Oblate symmetric tops: the sign of the K² term

At fixed J, the energy of an oblate symmetric top falls as |K| grows. The attempt in section 2 forgets this and is wrong. Sections 3 and 4 expose the fault, section 5 derives the correct levels and spectrum, and section 6 gives the size of the error for a rigid model of CHF₃.

1. Premises and model

The molecule is a rigid body with no electronic or vibrational angular momentum, and no static field acts on it. Nuclear spin and the exchange symmetry of identical nuclei are left out of the model, so degeneracies and sums count rotational states alone.

Angular momenta are in units of ħ. Energies are divided by h and quoted as frequencies. With β = h/(k_B T), the Boltzmann factor of a state of energy E is exp(−βE).

The principal moments of inertia are ordered I_a ≤ I_b ≤ I_c, and the rotational constants are

A = h/(8π² I_a),  B = h/(8π² I_b),  C = h/(8π² I_c),

so A ≥ B ≥ C. A prolate top has A > B = C and symmetry axis a. An oblate top has A = B > C and symmetry axis c. In both cases we call the symmetry axis z, the moment about it I_z, and the moment about a perpendicular axis through the centre of mass I_⊥. The quantum number J gives the total angular momentum, K its signed projection on z, and M its projection on a space-fixed axis.

Our CHF₃ model has a threefold axis and an assumed geometry: a C–H length r_CH = 1.10 Å, a C–F length r_CF = 1.33 Å and an F–C–F angle α = 108°. The masses are m_C = 12 amu, m_H = 1.008 amu and m_F = 18.998 amu, with total molecular mass m. The gas temperature is T = 300 K. All numerical results below belong to this model.

Put C at the origin and H on the positive z axis. The F atoms form an equilateral triangle of side 2 r_CF sin(α/2), so each lies at a distance ρ from the axis and a depth d below the carbon:

ρ = (2/√3) r_CF sin(α/2),  d = √(r_CF² − ρ²).

The centre of mass is at z₀ = (m_H r_CH − 3 m_F d)/m. With the parallel-axis theorem,

I_z = 3 m_F ρ² = 88.0 amu Å²,
I_⊥ = (3/2) m_F ρ² + 3 m_F d² + m_H r_CH² − m z₀² = 48.4 amu Å².

Since I_z > I_⊥, the model is oblate, with B = 10.43 GHz and C = 5.74 GHz.

2. The attempt (WRONG)

The aim is to find the levels, the line positions and the relative populations of the K states at J = 30. The subscript w marks results of the wrong attempt.

Step 1. The levels of a prolate top are E = B J(J+1) + (A − B)K².

Step 2. In that formula the coefficient of K² is the larger rotational constant minus the smaller one.

Step 3. Rotation about the symmetry axis costs energy, so the coefficient should be positive for an oblate top too. Taking the larger constant minus the smaller one again gives

E_w(J,K) = B J(J+1) + (B − C)K².   (1, wrong)

Step 4. A dipole along the axis gives ΔK = 0 and absorption from J to J+1. The K² term cancels in the difference, so the lines lie at 2B(J+1). The line 1 ← 0 is at 20.87 GHz and the line 31 ← 30 at 646.9 GHz.

Step 5. By (1), K = 0 is the lowest level of each J. At J = 30 it lies at 9.704 THz, and |K| = 30 lies above it at 13.925 THz. A state with K = 30 then has exp[−β(B − C)K²] = 0.509 times the population of a state with K = 0.

Wrong answer: the levels of each J climb with |K|, and the states of high |K| are the least populated.

3. The symptom

The line positions cannot reveal the fault. Any term that depends on K alone cancels from a transition with ΔK = 0, so step 4 gives the same frequencies for either sign. We therefore check the levels.

The kinetic energy of an oblate rigid body is

Ĥ = B(Ĵx² + Ĵy²) + C Ĵz²,

where Ĵx, Ĵy and Ĵz are the components along the molecular axes. Subtracting this from B Ĵ² leaves

B Ĵ² − Ĥ = (B − C)Ĵz².

The right side has a non-negative expectation value in every state, because B > C and Ĵz² is the square of a Hermitian operator. Every level must therefore obey

E ≤ B J(J+1).   (2)

This is the symptom: formula (1) breaks the ceiling (2) for every K ≠ 0. At J = 30 the ceiling is 9.704 THz, yet step 5 puts a level at 13.925 THz. The body cannot hold that much rotational energy with that much angular momentum.

The mean energy gives a second check. Over the 2J+1 states of given J and M, the operators Ĵx², Ĵy² and Ĵz² have equal traces, and their sum is J(J+1) in each state. Each therefore averages to J(J+1)/3, and the mean of Ĥ is (2B + C)J(J+1)/3. Averaging (1) over K gives (4B − C)J(J+1)/3 instead. At J = 30 the required mean is 8.25 THz, while the attempt gives 11.16 THz.

4. The faulty line

The fault is in step 3. Steps 1 and 2 are true of a prolate top, but "larger minus smaller" does not carry over to an oblate one.

Rotation about the axis does cost energy, namely C K². At fixed J, however, the squared angular momentum J(J+1) is fixed, so whatever goes into the axial component is taken from the perpendicular ones. Going from 0 to K adds C K² of axial energy and removes B K² of perpendicular energy. The axis of an oblate top has the largest moment of inertia and hence the smallest constant, so the net change (C − B)K² is negative.

Regrouping (1) shows which body the attempt describes:

E_w = B[J(J+1) − K²] + (2B − C)K².

This is a top with axial constant 2B − C = 15.12 GHz. Its axial moment would be 33.4 amu Å², which is smaller than I_⊥, whereas the geometry gave I_z = 88.0 amu Å². The slip has replaced the oblate molecule with a prolate one of the same B.

5. The mended derivation

Levels. Let G = h/(8π² I_z) be the axial constant, with no assumption about whether it is larger or smaller than B. Using Ĵx² + Ĵy² = Ĵ² − Ĵz²,

Ĥ = B(Ĵx² + Ĵy²) + G Ĵz² = B Ĵ² + (G − B)Ĵz².

The operators Ĵ², Ĵz and the space-fixed projection commute. Their common eigenstates |J,K,M⟩ have J = 0, 1, 2, …, with K and M each running in integer steps from −J to J. These states diagonalise Ĥ, with eigenvalues

E(J,K) = B J(J+1) + (G − B)K²,  |K| ≤ J.   (3)

The coefficient of K² is thus the axial constant minus the perpendicular one. Setting G = A or G = C gives

prolate:  E = B J(J+1) + (A − B)K², rising with |K|;
oblate:  E = B J(J+1) + (C − B)K², falling with |K|.   (4)

The oblate levels of one J run down from B J(J+1) at K = 0 to BJ + CJ² at |K| = J. They respect the ceiling (2), and none is negative.

The energy of the CHF₃ model at J = 30 is plotted against |K| for the oblate form of (4) and for the attempt (1), with the levels lying at integer |K| on each curve. Both curves start on the ceiling, 9.704 THz, at K = 0 and are mirror images about it. The correct energy falls to 5.483 THz at |K| = J, while the attempt climbs through the forbidden region to 13.925 THz.

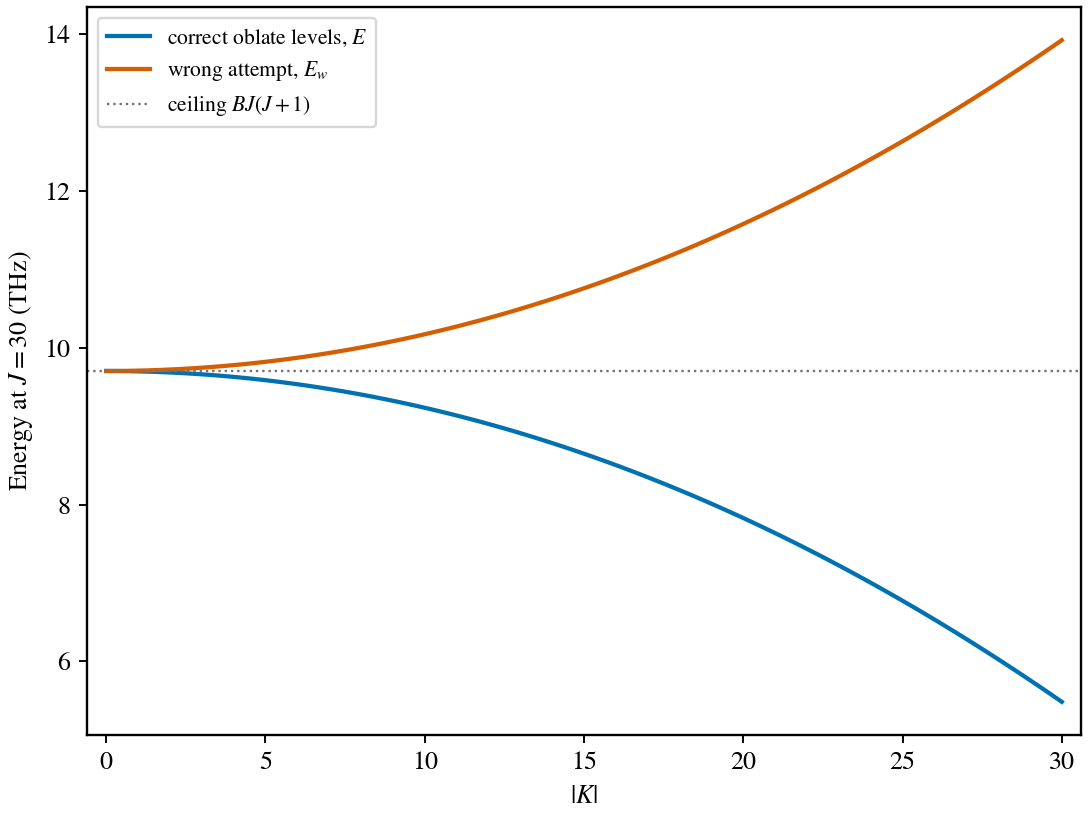

Degeneracy. The energy (3) is independent of M and of the sign of K. A level labelled by J and |K| therefore contains 2(2J+1) states for K ≠ 0 and 2J+1 states for K = 0.

Selection rules. A permanent dipole must be unchanged by the threefold rotation, so it lies along z. We take its magnitude μ to be nonzero and treat electric-dipole transitions to first order in the radiation field.

The state |J,K,M⟩ depends on the angle χ of rotation about z through the factor exp(iKχ). The space-fixed components of an axial dipole do not depend on χ. The transition integral therefore contains the integral of exp[i(K − K′)χ] over a full turn, where a prime marks the final state, and this vanishes unless K′ = K.

By the Wigner–Eckart theorem, the squared dipole matrix element summed over M, M′ and the three polarisations is

S = μ² (2J+1)(2J′+1) (J′ 1 J; −K 0 K)².

The last bracket is a Wigner 3j symbol with its rows separated by the semicolon. Its triangle condition restricts J′ − J to 0 or ±1. With ΔK = 0, the case J′ = J involves no change of energy, so absorption has J′ = J + 1, for which

S(J,K) = μ² [(J+1)² − K²]/(J+1).   (5)

This is positive for every |K| ≤ J, so every K component is allowed.

Line positions. From (3),

ν = E(J+1,K) − E(J,K) = B[(J+1)(J+2) − J(J+1)] = 2B(J+1).   (6)

All K components of J+1 ← J coincide, and successive lines are 2B apart. A linear rotor has no angular momentum about its axis and is the K = 0 case, with E = B J(J+1), degeneracy 2J+1 and the same line positions.

Line strengths. For an optically thin gas in thermal equilibrium, the frequency-integrated absorption per molecule from one signed value of K is

L(J,K) ∝ ν S(J,K) exp[−βE(J,K)] [1 − exp(−βν)]/Q.   (7)

Here Q is the sum of exp(−βE) over all states, and the last bracket accounts for stimulated emission. Within one line, ν and Q are common to all components. For an oblate top, the pair ±K with K ≠ 0 therefore contributes, relative to K = 0,

R(J,K) = 2[1 − K²/(J+1)²] exp[+β(B − C)K²].   (8)

The exponent is positive: at fixed J, the states of high |K| are the most populated. At J = 30, a state with K = 30 has 1.96 times the population of a state with K = 0, where step 5 claimed 0.509.

6. Size of the error in the CHF₃ model

Energies. Subtracting the oblate form of (4) from (1) gives

E_w − E = 2(B − C)K²,

with 2(B − C) = 9.38 GHz. The error is independent of J and vanishes for K = 0. It first appears at J = 1, where the |K| = 1 level belongs at B + C = 16.18 GHz, below the K = 0 level at 20.87 GHz. The attempt puts it above, at 3B − C = 25.56 GHz.

Contributions within a line. The attempt reverses the exponent in (8), so

R_w/R = exp[−2β(B − C)K²].

For J = 30 and T = 300 K the results are:

|K|    E (THz)    E_w (THz)    E_w − E (THz)    R_w/R
6      9.535      9.873        0.338            0.947
12     9.029      10.379       1.351            0.806
18     8.184      11.223       3.039            0.615
24     7.002      12.405       5.403            0.421
30     5.483      13.925       8.442            0.259

At |K| = J the relative error in the energy is 2(B − C)J/(B + CJ). It is 154 % at J = 30 and rises towards 2(B − C)/C = 163 % as J grows.

Strength of a whole line. Because the K components coincide, the strength of a line is the sum of (7) over K, and this involves Q. Here βB = 0.00167, and we evaluate Q in the classical limit of small βB. In that limit J(J+1) becomes J², the weight 2J+1 becomes 2J, and the sums become integrals. Integrating first over J from |K| to infinity, and then over all K, gives

Q = [1/(βB)] ∫ exp(−βG K²) dK = √π/(β^(3/2) B √G).

The correct top has G = C and the wrong one has G = 2B − C, so

Q/Q_w = √[(2B − C)/C] = 1.62.

With x = β(B − C) and both sums running over K from −J to J, the wrong strength of a whole line divided by the correct one is

(Q/Q_w) × Σ [(J+1)² − K²] exp(−xK²) / Σ [(J+1)² − K²] exp(+xK²).

For 1 ← 0 each sum has the single term K = 0, and the attempt makes the line too strong by a factor of 1.62. For 31 ← 30 the factor is 1.21. The two factors differ, so no common rescaling of the spectrum removes the error: the attempt places every line at the correct frequency (6), but makes 31 ← 30 too weak relative to 1 ← 0, at 0.749 times the correct intensity ratio.